Román-Pérez–Soler factorisation of the nonlocal correlation energy

1. Definitions and result

The electron density n(r) ≥ 0 is periodic, with cell volume Ω, lattice vectors T and reciprocal lattice vectors G. A cell holds N_e electrons, and n̄ = N_e/Ω. The sign ∫_Ω denotes an integral over one cell; an unlabelled ∫d³r runs over all space. The nonlocal correlation energy per cell of a van der Waals density functional has the form

E = ½ ∫_Ω d³r ∫d³r′ n(r) φ(q(r), q(r′), |r − r′|) n(r′).   (1)

The kernel φ is an energy, and q(r) = q₀(n(r), |∇n(r)|) is a local inverse length. Two premises hold throughout.

(P1) q(r) lies in a fixed interval [q_lo, q_hi] with q_lo > 0. Any saturation needed to keep it there is part of the definition of q₀, and hence of E.

(P2) φ(q, q′, R) is real and symmetric in q and q′. The maximum of |φ| over q and q′ is integrable with respect to d³R.

Through q(r) and q(r′) the kernel depends on both positions separately, so (1) is not a convolution as it stands.

Fourier conventions. For a periodic function θ and for a radial kernel,

θ̃(G) = (1/Ω) ∫_Ω d³r θ(r) exp(−iG·r),   (2)

φ̃(k) = ∫d³R φ(R) exp(−ik·R) = 4π ∫₀^∞ dR R² φ(R) sin(kR)/(kR).   (3)

Mesh. Label q by an angle s in [0, π]:

q = q_lo exp[Λ(1 − cos s)/2],   Λ = ln(q_hi/q_lo).   (4)

From here on s(r) is the angle belonging to q(r), and φ(s, s′, R) is the kernel in these variables. The nodes are s_a = ah, with a = 0, …, J and step h = π/J; their number is M = J + 1. For s between s_a and s_(a+1), the fractional position is t = (s − s_a)/h.

A cubic spline is a function that is cubic on each mesh interval and has two continuous derivatives. The cardinal spline p_a is the cubic spline in s with p_a(s_b) = δ_ab and zero slope at s = 0 and s = π. Define

θ_a(r) = n(r) p_a(s(r)),   φ_ab(R) = φ(s_a, s_b, R).   (5)

Result. The energy (1) is approximated by

E_M = (Ω/2) Σ_ab Σ_G θ̃_a(G)* φ̃_ab(|G|) θ̃_b(G),   (6)

with E_M − E = O(h⁴) under the premises of either route below. On a grid of N points, (6) takes of order MN log N + M²N operations, against N² for the double sum.

Route A interpolates the kernel in real space and then uses the convolution theorem. Route B first writes E as a quadratic form in structure factors and then reduces their number by aliasing.

2. Route A: interpolation and convolution

Premises: n ≤ n_max is bounded. For R > 0 the kernel has four continuous derivatives in each of q and q′. The envelope F(R) = max |∂⁴φ/∂s⁴|, with the maximum over s and s′, is integrable with respect to d³R. Below, ‖f‖ is the maximum of |f| on [0, π].

A1. The cardinal splines

The cubic on [s_a, s_(a+1)] with end values f_a, f_(a+1) and end slopes g_a, g_(a+1) is

f_h = f_a (1 − t)²(1 + 2t) + f_(a+1) t²(3 − 2t) + h g_a t(1 − t)² − h g_(a+1) t²(1 − t).   (7)

These pieces join with continuous value and slope. At an inner node, h² times the second derivative is

from the left: 6f_(a−1) − 6f_a + 2h g_(a−1) + 4h g_a,

from the right: 6f_(a+1) − 6f_a − 4h g_a − 2h g_(a+1).

Equating the two gives, for a = 1, …, J − 1,

g_(a−1) + 4g_a + g_(a+1) = 3(f_(a+1) − f_(a−1))/h,   g₀ = g_J = 0.   (8)

Consider this system with any right-hand side y_a. At the node where |g_a| is largest, the left-hand side has modulus at least 4|g_a| − 2|g_a|. Hence

max |g_a| ≤ ½ max |y_a|.   (9)

For y = 0 this forces g = 0, so (8) has one solution, and it is linear in the data. The spline is therefore

f_h(s) = Σ_a f_a p_a(s),

where p_a is the solution for the data f_b = δ_ab. Constant data give a constant spline, so Σ_a p_a = 1 and Σ_a θ_a = n.

In (7) the weights of the two values are non-negative and add to 1. The moduli of the weights of the two slopes add to h t(1 − t) ≤ h/4. By (8) and (9), |g_a| ≤ (3/h) max |f_b|. Together these give

‖f_h‖ ≤ (7/4) max |f_a|.   (10)

A2. Separation of the two points

Interpolate the kernel at fixed R, first in s and then in s′:

φ_M(s, s′, R) = Σ_ab p_a(s) p_b(s′) φ_ab(R).   (11)

Put φ_M in place of φ in (1) and call the result E_M. The factor p_a(s(r)) joins n(r), and p_b(s(r′)) joins n(r′):

E_M = ½ Σ_a ∫_Ω d³r θ_a(r) v_a(r),

v_a(r) = Σ_b ∫d³R φ_ab(R) θ_b(r − R).   (12)

Each φ_ab is a fixed function of distance, so v_a is a sum of M convolutions.

A3. Convolution theorem

By (10) each θ_b is bounded, and by (P2) each φ_ab is integrable. Thus v_a is bounded and periodic, and Fubini's theorem allows the integrals to be exchanged:

ṽ_a(G) = Σ_b ∫d³R φ_ab(R) (1/Ω) ∫_Ω d³r θ_b(r − R) exp(−iG·r).

The inner integrand is periodic in r. Shifting r by R turns the inner mean into exp(−iG·R) θ̃_b(G), and (3) gives

ṽ_a(G) = Σ_b φ̃_ab(|G|) θ̃_b(G).

For real square-integrable periodic functions, Parseval's theorem in the convention (2) reads

∫_Ω d³r θ_a v_a = Ω Σ_G θ̃_a(G)* ṽ_a(G).

Inserting this in (12) gives (6).

A4. Error in one variable

Let f(s) be the kernel at fixed s′ and R. By (4), dq/ds = q(Λ/2) sin s vanishes at both ends. Hence f′(0) = f′(π) = 0, and the end slopes in (8) are the true ones.

The slope errors η_a = g_a − f′(s_a) then vanish at the ends. At inner nodes they obey η_(a−1) + 4η_a + η_(a+1) = τ_a, with

τ_a = 3(f_(a+1) − f_(a−1))/h − f′(s_(a−1)) − 4f′(s_a) − f′(s_(a+1))

= −(1/(2h)) ∫ dy y (h − |y|)² f⁗(s_a + y),   (13)

where y runs from −h to h. The second form reduces to the first on integrating by parts three times on each half of the range. Since the integral of |y|(h − |y|)² is h⁴/6,

|τ_a| ≤ h³‖f⁗‖/12,   and by (9)   |η_a| ≤ h³‖f⁗‖/24.

Let H be the cubic (7) built with the true slopes. The Hermite remainder theorem gives, for some ξ in the interval,

f − H = h⁴ t²(1 − t)² f⁗(ξ)/24,

whose modulus is at most h⁴‖f⁗‖/384. The difference f_h − H consists of the two slope terms of (7) with η in place of g. It is at most (h/4) max |η_a| ≤ h⁴‖f⁗‖/96. Adding the two parts,

‖f_h − f‖ ≤ (5/384) h⁴ ‖f⁗‖.   (14)

A5. Error in the energy

Let I and I′ denote interpolation in s and in s′, so that φ_M = I I′φ. Then

φ − φ_M = (φ − Iφ) + I(φ − I′φ).

By the symmetry in (P2), F(R) bounds the fourth derivative in either variable. Apply (14) to both brackets and (10) to the outer I:

|φ − φ_M| ≤ (1 + 7/4)(5/384) h⁴ F(R) = (11/4)(5/384) h⁴ F(R).

Insert this in (1), bound n(r′) by n_max, and integrate n(r) over the cell:

|E_M − E| ≤ (11/8)(5/384) h⁴ N_e n_max ∫d³R F(R).   (15)

This is the fourth-order bound. The bound on the error per electron contains neither Ω nor any derivative of n.

3. Route B: structure factors and aliasing

Let s in (4) run over the whole real line. The kernel is then even and 2π-periodic in s and in s′. Define its sum over periodic images and its Fourier coefficients in the two angles:

φ_per(s, s′, r − r′) = Σ_T φ(s, s′, |r − r′ + T|),

Φ_ll′(k) = (1/(4π²)) ∫∫ ds ds′ φ̃(s, s′, k) exp(ils − il′s′).

Here l and l′ are integers, and both angles run over one period.

Premises: the image sum converges absolutely and uniformly to a continuous function, and

Σ_G Σ_ll′ (1 + |l|⁵ + |l′|⁵) |Φ_ll′(|G|)| < ∞.   (16)

B1. The energy as a quadratic form

Splitting the r′ integral in (1) into cells gives

E = ½ ∫_Ω d³r ∫_Ω d³r′ n(r) φ_per(s(r), s(r′), r − r′) n(r′).

By Poisson's summation formula, φ_per has the spatial Fourier coefficients φ̃/Ω. Its series in all variables is

φ_per = (1/Ω) Σ_G Σ_ll′ Φ_ll′(|G|) exp[iG·(r − r′) − ils + il′s′].

By (16) this converges absolutely and may be integrated term by term. Each term is a function of r times a function of r′. Introduce the structure factors

S_l(G) = (1/Ω) ∫_Ω d³r n(r) exp[ils(r)] exp(−iG·r),

which obey |S_l| ≤ n̄. The r integral gives Ω S_l*, and the r′ integral gives Ω S_l′, so

E = (Ω/2) Σ_G Σ_ll′ S_l(G)* Φ_ll′(|G|) S_l′(G).   (17)

No approximation has been made, but (17) needs infinitely many S_l. The next step replaces exp(ils) by a function that depends on l modulo 2J.

B2. Exponential splines

The cubic B-spline β is the fourfold convolution of the unit box centred on the origin. With y₊ = max(y, 0),

β(y) = [(2 − |y|)₊³ − 4(1 − |y|)₊³]/6.

It is a cubic spline on the integers, with β(0) = 2/3, β(±1) = 1/6 and β = 0 for |y| ≥ 2. Its Fourier transform is the fourth power of that of the box:

β̃(ω) = [sin(ω/2)/(ω/2)]⁴.

Put x = lh. Poisson's formula gives, with j and ν running over the integers,

Σ_j exp(ijx) β(s/h − j) = Σ_ν β̃(x + 2πν) exp[i(x + 2πν)s/h].   (18)

At s = 0 this becomes

D(x) = Σ_ν β̃(x + 2πν) = (2 + cos x)/3 ≥ 1/3.

Divide (18) by D(x) to define the exponential spline e_l:

e_l(s) = (1/D(x)) Σ_j exp(ijx) β(s/h − j) = exp(ils) Σ_ν c_ν exp(2πiνt),   (19)

with the alias weights c_ν = β̃(x + 2πν)/D(x). These are non-negative and add to 1.

The second form of (19) shows that |e_l| ≤ 1 and that e_l = exp(ils) at each node. The first form shows that e_l is a 2π-periodic cubic spline. It also shows that e_l is unchanged when l increases by 2J, since x then increases by 2π.

B3. Reduction to M fields

There are thus 2J different functions e_l. Their discrete Fourier transform and its inverse are

P_a(s) = (1/(2J)) Σ_l exp(−ils_a) e_l(s),

e_l(s) = Σ_a exp(ils_a) P_a(s),   (20)

where s_a = ah, each sum runs from 0 to 2J − 1, and a is counted modulo 2J. The second relation holds for every integer l. From e_(−l) = e_l* it follows that P_a is real. From the node values of e_l it follows that P_a(s_b) = δ_ab.

Replace exp(ils) by e_l(s) in the structure factors. Call the new factors Ŝ_l, and call the new value of (17) E_M. By (20),

Ŝ_l(G) = Σ_a exp(ils_a) Θ̃_a(G),   Θ_a(r) = n(r) P_a(s(r)).

In (17) the sums over l and l′ now rebuild the kernel at the nodes:

Σ_ll′ exp(−ils_a) Φ_ll′(|G|) exp(il′s_b) = φ̃(s_a, s_b, |G|).

Therefore

E_M = (Ω/2) Σ_G Σ_ab Θ̃_a(G)* φ̃(s_a, s_b, |G|) Θ̃_b(G),

with a and b from 0 to 2J − 1.

The nodes a and 2J − a have the same cosine, hence the same q and the same kernel. Collect their terms by setting

p₀ = P₀,   p_J = P_J,   p_a = P_a + P_(2J−a) for 0 < a < J.

Because β is even, e_l(−s) = e_(−l)(s), and so P_a(−s) = P_(−a)(s). Each p_a is thus even and 2π-periodic, and its slope vanishes at 0 and π. It is a cubic spline with p_a(s_b) = δ_ab for a, b = 0, …, J, so it is the cardinal spline of section 1. The collected sum is (6), with M = J + 1 fields.

B4. Bound from the alias weights

The factor sin⁴ in β̃(x + 2πν) is the same for all ν. For 0 < |x| ≤ π this gives

c_ν = c₀ x⁴/(x + 2πν)⁴.

The sum of (x + 2πν)⁻⁴ over ν ≠ 0 is even and convex in x on this range, so it is largest at |x| = π. There it is less than the sum over all ν, which is 1/48. With c₀ ≤ 1,

1 − c₀ ≤ x⁴/48.

For |x| > π the same inequality holds, because 1 − c₀ ≤ 1 < π⁴/48. Since the weights add to 1, (19) can be written

e_l(s) − exp(ils) = exp(ils) Σ_(ν≠0) c_ν [exp(2πiνt) − 1].   (21)

The modulus of (21) is at most 2(1 − c₀) ≤ (lh)⁴/24. Hence |Ŝ_l − S_l| ≤ n̄(lh)⁴/24, while |Ŝ_l| ≤ n̄. Use

Ŝ_l* Ŝ_l′ − S_l* S_l′ = (Ŝ_l − S_l)* Ŝ_l′ + S_l* (Ŝ_l′ − S_l′)

in (17) to obtain

|E_M − E| ≤ (Ω n̄² h⁴/48) Σ_G Σ_ll′ (l⁴ + l′⁴) |Φ_ll′(|G|)|.   (22)

The sum is finite by (16), so the error is again O(h⁴).

B5. The leading term

For small x and ν ≠ 0, c_ν = x⁴/(2πν)⁴ + O(|x|⁵/ν⁴), uniformly in ν. The Fourier series of t²(1 − t)² on [0, 1] can be written

t²(1 − t)²/24 = Σ_(ν≠0) [1 − exp(2πiνt)]/(2πν)⁴.

With it (21) becomes

e_l(s) = exp(ils) [1 − (lh)⁴ t²(1 − t)²/24 + O(|lh|⁵)].

The remainder estimate extends to |lh| > π, where (21) and the quartic term are both bounded by a constant times |lh|⁵. The product of the errors for l and l′ is bounded by a constant times |lh|⁵ + |l′h|⁵, because each error is at most the smaller of 2 and its quartic bound. By (16) all these remainders sum to O(h⁵).

Multiplying a Fourier coefficient by l⁴ is the same as differentiating four times in s. The two arguments of the kernel contribute equally, which cancels the factor ½ in E. With t taken at s(r),

E_M − E = −(h⁴/24) ∫_Ω d³r ∫_Ω d³r′ n(r) n(r′) t²(1 − t)² ∂⁴φ_per/∂s⁴ + O(h⁵).   (23)

The weight t²(1 − t)² lies between 0 and 1/16 and changes with the mesh. The coefficient of h⁴ is therefore bounded but depends on h, and halving h need not divide the error by 16.

4. Operation count

Take a uniform grid of N points r_i in the cell. Replace the cell mean in (2) by the mean over the grid, and keep N vectors G, one for each frequency of the discrete Fourier transform. Writing out the θ̃_a in (6) gives

E_M = (Ω/(2N²)) Σ_ij n(r_i) n(r_j) Σ_G φ̃_M(s(r_i), s(r_j), |G|) exp[iG·(r_i − r_j)],

with φ̃_M the transform of (11). Even with the sum over G tabulated, this form has N² terms, as does the discretised form of (1).

In the factorised form the cubic coefficients of the p_a and the M(M + 1)/2 different functions φ̃_ab(k) are independent of the density and are tabulated beforehand. Three steps remain for each density.

(a) Evaluate s(r_i) and the M fields θ_a(r_i): of order MN operations.

(b) Take M fast Fourier transforms: of order MN log N operations.

(c) Evaluate an M × M quadratic form at each G: of order M²N operations.

The total is of order

MN log N + M²N.   (24)

By (15), a prescribed interpolation error per electron is met by a number of intervals J proportional to the inverse fourth root of that error. At fixed n_max this J does not depend on the size of the cell. Enlarging the cell at fixed grid spacing therefore raises the cost as N log N.

5. A metal slab with vacuum

The geometry is that of a Cu(111) slab calculation: a metal film and a vacuum gap, repeated along z with period L. The film is taken to be laterally uniform. Its density, the function q₀ and the kernel are assumed, so the numbers belong to the model and not to copper. Since r′ in (1) runs over all space, E includes the interaction of the film with its periodic images.

For |z| ≤ L/2 take

n(z) = n₀/(1 + exp[(|z| − d/2)/w]),

q₀ = k_F + λ(|∇n|/n)²/(4k_F),   k_F = (3π²n)^(1/3).

The assumed values are L = 16 Å, film thickness d = 8 Å, edge width w = 0.4 Å, n₀ = 0.1 Å⁻³ and λ = 0.1. Over the cell q₀ runs from 0.774 to 3.10 Å⁻¹. This lies inside the assumed mesh interval from q_lo = 0.5 Å⁻¹ to q_hi = 8 Å⁻¹, so (P1) holds without saturation.

The model kernel has an attractive R⁻⁶ tail:

φ = −ε K(q, q′) ρ⁶/(R² + ρ²)³,   K = 2qq′/(q² + q′²),

with assumed depth ε = 100 meV and assumed core radius ρ = 1.5 Å. By (3),

φ̃ = −ε K (π²ρ³/4)(1 + kρ) exp(−kρ).

K is smooth and periodic in s and s′, the transform decays exponentially in k, and n is bounded. The premises of both routes are met.

Let A_c be the lateral area of the cell, so that Ω = A_c L. The θ_a depend on z alone, so their coefficients vanish unless G lies along z. Integrating the kernel over a plane and summing over images gives −εK W(z − z′), where

W(z) = (πρ⁶/2) Σ_m 1/[(z + mL)² + ρ²]²

and m runs over the integers. On N_z = 40 midpoints z_i with spacing Δ = L/N_z, the direct sum is

E/A_c = −(ε Δ²/2) Σ_ij n(z_i) n(z_j) K(q(z_i), q(z_j)) W(z_i − z_j).   (25)

Its value is −27.95463 meV/Å². The table compares it with (6), using the splines of (7) and (8) on the same grid. The last column is the h⁴ term of (23), summed on that grid and divided by |E|.

J | M | E_M/A_c (meV/Å²) | (E_M − E)/|E| | leading term
4 | 5 | −26.78541 | 0.0418 | 0.0336
8 | 9 | −27.80382 | 0.00539 | 0.00232
16 | 17 | −27.95170 | 1.05 × 10⁻⁴ | 9.97 × 10⁻⁵
32 | 33 | −27.95433 | 1.07 × 10⁻⁵ | 9.93 × 10⁻⁶

At J = 32 the last two columns agree to within a fifth.

The error falls roughly as h⁴, but unevenly: the three successive halvings of h divide it by 7.8, 51 and 9.8, in keeping with the mesh-dependent weight in (23). The figure shows the last two columns of the table against J, for the same slab and the same N_z = 40 points, with a line proportional to h⁴ as a guide to the slope. The leading term lies below the full error on the two coarse meshes and nearly coincides with it at J = 16 and J = 32.

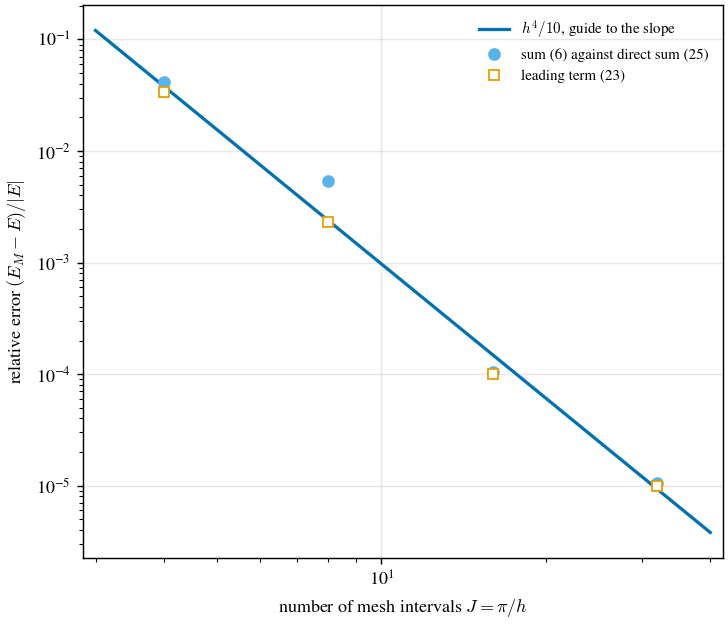

The sums (6) and (25) also differ in how they discretise the kernel: one truncates it in G, the other samples it in z. Setting K = 1 isolates this effect, because the splines reproduce a constant. The relative difference is then 3.6 × 10⁻⁹, less than a hundredth of the error at J = 32.

For a three-dimensional grid with 60 points along each lateral direction and the same N_z, the number of points is N = 1.44 × 10⁵. With M = 17 and all prefactors set to one, N² = 2.07 × 10¹⁰, while MN log₂N + M²N = 8.36 × 10⁷. The ratio of the two counts is 248.

6. What each route assumes

Common ground. Both routes use a periodic, non-negative density together with (P1) and (P2). Both need the kernel to depend on position through q(r), q(r′) and |r − r′| alone. By the uniqueness shown in A1 they arrive at the same p_a, and hence at the same E_M. Neither assumes a sign for the kernel, and neither differentiates n(r) or s(r). The bounds (15) and (22) compare E_M with E for the same q(r) and the same periodic system. They do not include a change of saturation, of real-space grid or of vacuum width.

Route A. The factorisation itself, steps A2 and A3, uses a bounded density, an integrable kernel and real bounded functions p_a. It therefore holds for any mesh and any linear interpolation rule with such p_a.

The proof of the bound (15) uses more: four continuous derivatives in q, an integrable envelope F, and correct end slopes. No smoothness in R is used, so an integrable singularity at R = 0 is allowed. The special form of the map (4) enters through f′(0) = f′(π) = 0. The outcome is the bound (15), which leaves the sign of the error open.

The end condition matters for the order. Suppose the zero end slopes are replaced by the natural condition f_h″ = 0 at the ends. Let C be f_h minus the cubic Taylor polynomial of f at s = 0. On the first interval C is a cubic with C″(0) = −f″(0). Markov's inequality for a cubic on an interval of length h states max |C″| ≤ (96/h²) max |C|. With Taylor's remainder it gives

‖f_h − f‖ ≥ h²|f″(0)|/96 − h⁴‖f⁗‖/24.

Natural splines thus still give the form (6), but their largest interpolation error is no better than second order when f″(0) ≠ 0.

Route B. It needs a uniform mesh in a variable in which the kernel is periodic. The map (4) supplies this variable, and the end conditions follow from evenness instead of being imposed. The route uses the structure factors through |S_l| ≤ n̄, so a finite electron number suffices and the density need not be bounded.

Its demand on the kernel is the summability condition (16). This makes φ_per bounded, which excludes a kernel that diverges at R = 0. It also gives φ_per five continuous derivatives in each angle. In return the route yields the bound (22) and the leading term (23), with its sign.

The two error estimates fit together. The leading error per variable in route B is −h⁴t²(1 − t)² f⁗/24, which is the Hermite remainder of A4. Its largest coefficient is 1/384, one fifth of the constant in (14). The other four fifths bound the slope errors. The weight y(h − |y|)² in (13) is odd, so with a bounded fifth derivative τ_a is O(h⁴), and the slope errors enter f_h at order h⁵.